# Redfield pattern and second moment of the vortex lattice

## 1. Premises

SI units are used. The flux quantum is $\Phi_0=h/2e$, with $e>0$.

1. The superconductor fills all space. It holds straight, static vortices parallel to $z$, each carrying the flux $\Phi_0$. They sit at the points $\mathbf R$ of a two-dimensional Bravais lattice with cell area $A$. The lattice geometry is an input.
2. The field $b(\mathbf r)\,\hat{\mathbf z}$ obeys the London equation, with a penetration depth $\lambda$ that is independent of field and of direction in the plane. The core radius $\xi$ satisfies $\xi\ll\lambda$ and $\xi\ll\sqrt A$, and the cores are treated as lines:

$$
b-\lambda^2\nabla^2 b=\Phi_0\sum_{\mathbf R}\delta(\mathbf r-\mathbf R). \tag{1}
$$

3. The nuclei are at rest, sample the cell uniformly and contribute to the signal with equal weight.
4. The spin Hamiltonian is the Zeeman term $-\gamma\hbar\, b(\mathbf r)I_z$, with $\gamma>0$. The model has no Knight shift, quadrupole coupling or spin-spin coupling.

By premise 4, adjacent spin levels are separated by $\hbar\gamma b$. A nucleus at $\mathbf r$ therefore resonates at $\nu=\bar\gamma\, b(\mathbf r)$, where $\bar\gamma=\gamma/2\pi$. By premise 3, the normalised spectrum is $P(\nu/\bar\gamma)/\bar\gamma$, with

$$
P(b')=\frac1A\int_{\rm cell}\delta\big(b'-b(\mathbf r)\big)\,d^2r . \tag{2}
$$

This field distribution is the **Redfield pattern**. If its variance is $\sigma^2$, the second central moment of the line in frequency is $\bar\gamma^2\sigma^2$.

## 2. The field

The field has the period of the lattice, so $b=\sum_{\mathbf G}b_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$, where $\mathbf G$ runs over the reciprocal lattice. Multiply (1) by $e^{-i\mathbf G\cdot\mathbf r}/A$ and integrate over one cell. The cell contains one vortex, and $e^{-i\mathbf G\cdot\mathbf R}=1$, so

$$
(1+\lambda^2G^2)\,b_{\mathbf G}=\Phi_0/A .
$$

The term $\mathbf G=0$ is the mean field, $B=\Phi_0/A$. Hence

$$
b(\mathbf r)=B\sum_{\mathbf G}\frac{e^{i\mathbf G\cdot\mathbf r}}{1+\lambda^2G^2}. \tag{3}
$$

Define a reduced wave number squared, a field scale and a small parameter:

$$
q=\frac{AG^2}{4\pi^2},\qquad b_0=\frac{\Phi_0}{4\pi^2\lambda^2},\qquad \varepsilon=\frac{b_0}{B}=\frac{A}{4\pi^2\lambda^2}.
$$

Then $\lambda^2G^2=q/\varepsilon$. With a prime marking the omission of $\mathbf G=0$, (3) becomes

$$
b(\mathbf r)-B=b_0{\sum_{\mathbf G}}'\frac{e^{i\mathbf G\cdot\mathbf r}}{q+\varepsilon}. \tag{4}
$$

The numbers $q$ depend on the shape of the lattice and not on its size. For vortex spacing $a$ and integers $m,n$:

- **Square lattice.** $A=a^2$ and $\mathbf G=(2\pi/a)(m,n)$, so $q=m^2+n^2$.
- **Triangular lattice.** $A=\sqrt3\,a^2/2$. The reciprocal basis vectors have length $4\pi/(\sqrt3\,a)$ and enclose the angle $\pi/3$, so $q=(2/\sqrt3)(m^2+mn+n^2)$.

## 3. The second moment

The plane waves in (4) are orthonormal under the cell average. Parseval's theorem gives

$$
\sigma^2=\big\langle (b-B)^2\big\rangle=b_0^2{\sum}'\frac1{(q+\varepsilon)^2}. \tag{5}
$$

Define $S_s=\sum' q^{-s}$, which converges in two dimensions for $s>1$. In the **dense limit** $\varepsilon\to0$, (5) tends to

$$
\sigma_0^2=b_0^2S_2=C\,\frac{\Phi_0^2}{\lambda^4},\qquad C=\frac{S_2}{16\pi^4}. \tag{6}
$$

The mean field has dropped out: each amplitude tends to $B/(\lambda^2G^2)$, and $G^2$ is proportional to $B$.

**Bound at finite $\varepsilon$.** For $z\ge0$, convexity gives $1-2z\le(1+z)^{-2}\le1$. Apply this to each term of (5) with $z=\varepsilon/q$:

$$
1-2\varepsilon\,\frac{S_3}{S_2}\le\frac{\sigma^2}{\sigma_0^2}\le1 . \tag{7}
$$

**Square lattice.** By Jacobi's two-square theorem, a positive integer $N$ has $4\sum_{d|N}\chi_4(d)$ representations as $m^2+n^2$. Here $\chi_4(d)=\pm1$ for $d\equiv\pm1 \pmod 4$, and it is zero for even $d$. Writing $N=dl$ factorises the sum over $d$ and $l$:

$$
S_s=4\,\zeta(s)L_4(s),\qquad L_4(s)=1-3^{-s}+5^{-s}-\cdots .
$$

This gives $S_2=$ 6.0268 and $S_3=$ 4.6589.

**Triangular lattice.** The corresponding theorem for $m^2+mn+n^2$ gives $6\sum_{d|N}\chi_3(d)$ representations. Here $\chi_3(d)=\pm1$ for $d\equiv\pm1\pmod 3$, and it is zero for multiples of 3. The factor $2/\sqrt3$ in $q$ contributes $3/4$ to $S_2$:

$$
S_2=\tfrac34\cdot6\,\zeta(2)L_3(2),\qquad L_3(2)=1-2^{-2}+4^{-2}-5^{-2}+\cdots .
$$

| Lattice | $S_2$ | $C=\sigma_0^2\lambda^4/\Phi_0^2$ | $\sqrt C$ |
|---|---|---|---|
| triangular | 5.7834 | 0.00371 | 0.0609 |
| square | 6.0268 | 0.00387 | 0.0622 |

Solving (6) for the penetration depth gives $\lambda=C^{1/4}(\Phi_0/\sigma_0)^{1/2}$. Using the triangular coefficient for a square lattice multiplies the inferred $\lambda$ by 0.990.

## 4. Singularities of the line shape

Use the coordinate $\mathbf w=\mathbf r/\sqrt A$, in which the cell has unit area. Define

$$
f(\mathbf w)={\sum}'\frac{e^{i\mathbf G\cdot\mathbf r}}{q}. \tag{8}
$$

The series converges in mean square because $S_2$ is finite. Since $0<1/q-1/(q+\varepsilon)<\varepsilon/q^2$, comparison with (4) gives, at every point outside the vortex lines,

$$
\big|b-B-b_0f\big|\le\varepsilon S_2\,b_0 . \tag{9}
$$

In the dense limit, therefore, $b=B+b_0f$ and

$$
P(b)=\frac{p(x)}{b_0},\qquad x=\frac{b-B}{b_0},\qquad p(x)=\int_{\rm cell}\delta(x-f)\,d^2w=\oint_{f=x}\frac{dl}{|\nabla f|}. \tag{10}
$$

The whole pattern moves rigidly with $B$, and its width scales as $\lambda^{-2}$. The contour integral is smooth in $x$ as long as the contour avoids the points where $\nabla f=0$. It remains to examine these points and the cores.

The Laplacian in $\mathbf w$ multiplies each term of (8) by $-4\pi^2q$. The sum of all the plane waves, including $\mathbf G=0$, is the periodic delta function. Thus

$$
\nabla^2f=4\pi^2\Big[1-\sum_{\mathbf R}\delta\big(\mathbf w-\mathbf R/\sqrt A\big)\Big]. \tag{11}
$$

Between the vortices $\nabla^2f>0$, so $f$ has no maximum there. Assume that the stationary points are nondegenerate; Section 5 proves this for the square lattice. The cell is a torus, with Euler characteristic zero, and the core counts as its one maximum. By the Poincaré–Hopf theorem, the saddles then outnumber the minima by one.

**Tail from the core.** Let $\rho$ be the reduced distance from a vortex. Gauss's theorem applied to (11) fixes the singular part of $f$ as $-2\pi\ln\rho$. The remainder is smooth and even under inversion, so

$$
f=f_c-2\pi\ln\rho+O(\rho^2), \tag{12}
$$

with a constant $f_c$. For large $x$, the region $f>x$ is a disc of area $\pi\rho^2=\pi e^{(f_c-x)/\pi}$. The density is minus the derivative of this area:

$$
p(x)\simeq e^{(f_c-x)/\pi}\qquad(x\to\infty). \tag{13}
$$

**Step at the minimum.** In principal axes, $f=f_{\min}+\tfrac12(c_1y_1^2+c_2y_2^2)$ to second order, with $c_1,c_2>0$. The region $f<f_{\min}+\eta$ is an ellipse of area $2\pi\eta/\sqrt{c_1c_2}$ for small $\eta>0$, and it is empty for $\eta<0$. Differentiation with respect to $\eta$ shows that each minimum contributes a jump

$$
\Delta p=\frac{2\pi}{\sqrt{c_1c_2}}. \tag{14}
$$

**Logarithmic peak at the saddle.** Here $f=f_s+\tfrac12(c_1y_1^2-c_2y_2^2)$ to second order, again with $c_1,c_2>0$. Put $z_\pm=\sqrt{c_1/2}\,y_1\pm\sqrt{c_2/2}\,y_2$. Then $f-f_s=z_+z_-$ and $dy_1dy_2=dz_+dz_-/\sqrt{c_1c_2}$.

Take a small fixed patch $|z_\pm|<\ell$ and set $\eta=x-f_s$. Integration over $z_-$ gives $1/|z_+|$, provided that $|z_+|>|\eta|/\ell$. Each saddle therefore contributes

$$
\frac{2}{\sqrt{c_1c_2}}\int_{|\eta|/\ell}^{\ell}\frac{dz_+}{z_+}=\frac{2}{\sqrt{c_1c_2}}\ln\frac{\ell^2}{|\eta|}. \tag{15}
$$

This is the van Hove peak. The choice of $\ell$ affects the bounded background and leaves the coefficient of the logarithm unchanged.

## 5. The pattern of the square lattice

**Summing the series.** Write $\mathbf w=(u,v)$, so that

$$
f(u,v)={\sum_{m,n}}'\frac{e^{2\pi i(mu+nv)}}{m^2+n^2}.
$$

For $0\le v\le1$, the terms with $m=0$ form the Fourier series of $2\pi^2(v^2-v+\tfrac16)$. For $m\ne0$, $1/(m^2+n^2)$ is the Fourier transform of $(\pi/|m|)e^{-2\pi|m||v|}$. Poisson summation then gives

$$
\sum_n\frac{e^{2\pi inv}}{m^2+n^2}=\frac{\pi}{|m|}\sum_k t_k^{|m|},\qquad t_k=e^{-2\pi|v-k|},
$$

where $k$ runs over all integers. The sum over $m$ follows from $\sum_{m\ge1}(2/m)\,t^m\cos m\theta=-\ln(1-2t\cos\theta+t^2)$:

$$
f=2\pi^2\Big(v^2-v+\frac16\Big)-\pi\sum_k\ln\big(1-2t_k\cos2\pi u+t_k^2\big). \tag{16}
$$

**Stationary points.** Differentiating (16),

$$
\partial_uf=-4\pi^2\sin2\pi u\sum_k\frac{t_k}{1-2t_k\cos2\pi u+t_k^2}. \tag{17}
$$

The sum is positive, so $\partial_uf=0$ requires $u=0$ or $\tfrac12$. The symmetry $f(u,v)=f(v,u)$ gives the same condition on $v$. Apart from the core at $(0,0)$, the cell thus has three stationary points: $(\tfrac12,\tfrac12)$, $(\tfrac12,0)$ and $(0,\tfrac12)$. At each of them $\partial_u\partial_vf=0$, by (17).

**Curvatures.** At $(\tfrac12,\tfrac12)$ the two curvatures are equal by symmetry, and by (11) they add up to $4\pi^2$. This point is the minimum, with $c_1=c_2=2\pi^2$.

At $(\tfrac12,0)$, differentiating (17) and using (11) gives

$$
\partial_u^2f=c_1=2\pi^3\sum_k\frac1{\cosh^2\pi k},\qquad -\partial_v^2f=c_2=c_1-4\pi^2 .
$$

Since $c_1>2\pi^3>4\pi^2$, this point is a saddle, and so is its mirror image $(0,\tfrac12)$. The curvatures are $c_1=$ 62.94 and $c_2=$ 23.46.

**Positions of the step and the peak.** Add the series at $(u,v)$ and at $(u+\tfrac12,v+\tfrac12)$. Terms with $m+n$ odd cancel, and the others double. For these put $m=j+l$ and $n=j-l$, so that $m^2+n^2=2(j^2+l^2)$. The factors of 2 cancel, leaving

$$
f(u,v)+f\big(u+\tfrac12,v+\tfrac12\big)=f(u+v,\,u-v). \tag{18}
$$

Let $(u,v)\to0$. The argument on the right lies at the distance $\sqrt2\,\rho$ from the vortex, so (12) gives $f_{\min}=-2\pi\ln\sqrt2=-\pi\ln2$. Next put $(u,v)=(\tfrac12,0)$ in (18), which gives $2f_s=f_{\min}$. In field units,

$$
b_{\min}-B=-\frac{\ln2}{4\pi}\frac{\Phi_0}{\lambda^2},\qquad b_s-B=-\frac{\ln2}{8\pi}\frac{\Phi_0}{\lambda^2}. \tag{19}
$$

The peak lies midway between the low-field edge and the mean field.

**Core constant.** Set $v=0$ in (16) and let $u\to0$. The term $k=0$ becomes $-2\pi\ln(2\pi u)$. Comparison with (12) gives

$$
f_c=\frac{\pi^2}{3}-2\pi\ln2\pi-4\pi\sum_{k\ge1}\ln\big(1-e^{-2\pi k}\big),
$$

so $f_c=$ −8.234.

**Result.** Insert one minimum and two saddles into (13)–(15):

$$
p(x)\simeq\begin{cases}0, & x<-\pi\ln2,\\[2pt] 1/\pi, & x\to-\pi\ln2\ \text{ from above},\\[2pt] K\ln\big(1/|x-f_s|\big)+O(1), & x\to f_s=-\tfrac{\pi}{2}\ln2,\\[2pt] e^{(f_c-x)/\pi}, & x\to\infty .\end{cases} \tag{20}
$$

Here $K=4/\sqrt{c_1c_2}=$ 0.104, with the saddle curvatures.

The reduced field $f$ of the square lattice, from (16), is plotted against the distance $\rho$ from a vortex, along the cell edge and along the diagonal. Near the vortex both curves follow the core form $f_c-2\pi\ln\rho$, which produces the exponential tail of the line. Farther out, the edge passes through the saddle $f_s=$ −1.09 at $\rho=1/2$, which gives the logarithmic peak, and the diagonal through the minimum $f_{\min}=$ −2.18 at $\rho=1/\sqrt2$, which gives the step.

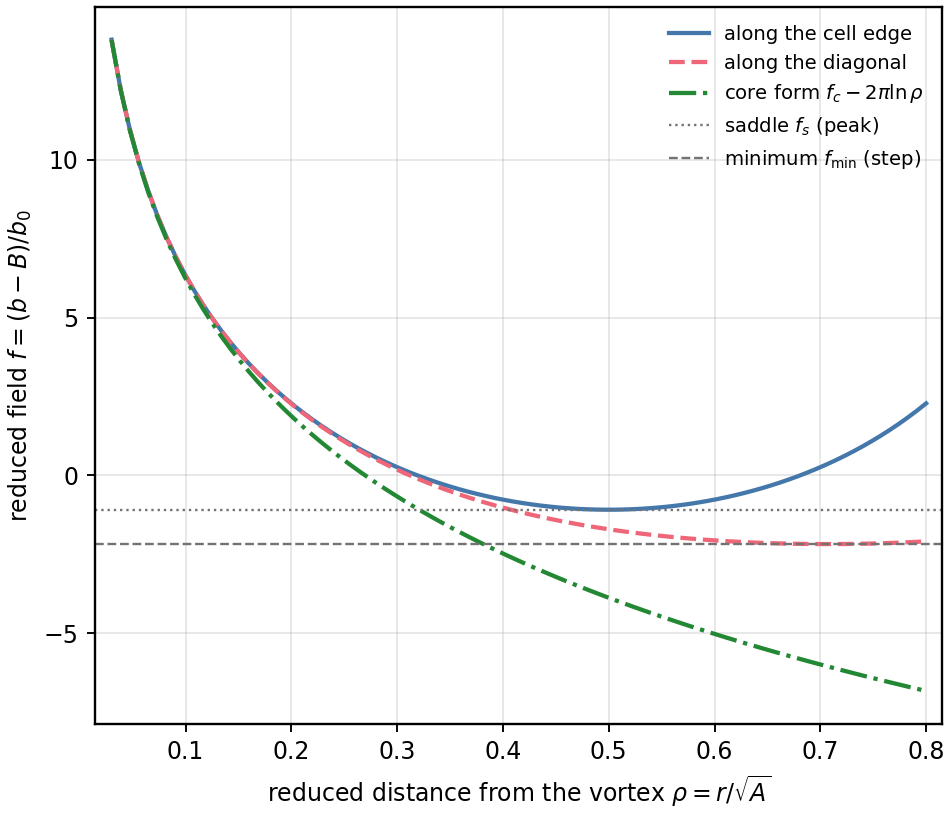

## 6. Range of validity

Equations (6) and (20) rest on premises 1–4 and on $\varepsilon\ll1$. For $\lambda\gg\xi$, take the London lower critical field to logarithmic accuracy and the Ginzburg–Landau upper critical field:

$$
B_{c1}=\mu_0H_{c1}=\frac{\Phi_0}{4\pi\lambda^2}\ln\frac\lambda\xi,\qquad B_{c2}=\mu_0H_{c2}=\frac{\Phi_0}{2\pi\xi^2}.
$$

With the reduced core radius $\rho_\xi=\xi/\sqrt A$, the two small parameters are

$$
\varepsilon=\frac{B_{c1}}{\pi B\ln(\lambda/\xi)},\qquad \pi\rho_\xi^2=\frac{B}{2B_{c2}}.
$$

Both are small for $B_{c1}\ll B\ll B_{c2}$. The second is the fraction of nuclei within $\xi$ of a vortex line.

The share $W$ of $\sigma_0^2$ carried by these nuclei follows from (12). Put $f_\xi=f_c-2\pi\ln\rho_\xi$ and integrate by parts twice. To leading order in $\rho_\xi$,

$$
W=\frac1{S_2}\int_0^{\rho_\xi}(f_c-2\pi\ln\rho)^2\,2\pi\rho\,d\rho=\frac{\pi\rho_\xi^2}{S_2}\big(f_\xi^2+2\pi f_\xi+2\pi^2\big). \tag{21}
$$

This share vanishes as $(B/B_{c2})\ln^2(B_{c2}/B)$ when $B/B_{c2}\to0$.

## 7. Illustration: a model of ¹¹B in YNi₂B₂C

Represent the borocarbide by a model superconductor with a square vortex lattice. Assume $\lambda=$ 150 nm, $\xi=$ 5 nm and, for ¹¹B, the round value $\bar\gamma=$ 14 MHz/T. All results below belong to this model. The mean field is $B=$ 0.2 T.

The vortex spacing is $a=\sqrt{\Phi_0/B}=$ 102 nm. The critical fields are $B_{c1}=$ 24.9 mT and $B_{c2}=$ 13.2 T. The field scale is $b_0=$ 2.33 mT, so $\varepsilon=$ 0.0116.

The centroid of the line is at $\nu_0=\bar\gamma B=$ 2.80 MHz. Equations (19) and (12) place the features as follows.

| Feature | $x$ | $b-B$ (mT) | $\nu-\nu_0$ (kHz) |
|---|---|---|---|
| step (minimum) | −2.18 | −5.07 | −71.0 |
| peak (saddle) | −1.09 | −2.53 | −35.5 |
| tail at distance $\xi$ from a vortex | 10.7 | 24.9 | 349 |

By (9), the local frequency at this $\varepsilon$ differs from its dense-limit value by at most 2.3 kHz. By (13), the tail decays exponentially on the frequency scale $\pi\bar\gamma b_0=$ 102 kHz.

Equation (6) gives $\sigma_0=$ 5.72 mT, which is an rms line width $\bar\gamma\sigma_0=$ 80.0 kHz. By (7), the finite $\varepsilon$ lowers the variance by at most 1.8 %.

The nuclei within $\xi$ of a vortex line make up 0.76 % of the total, and by (21) they carry 25 % of $\sigma_0^2$. That part of the second moment rests on the line-core form of the field in premise 2.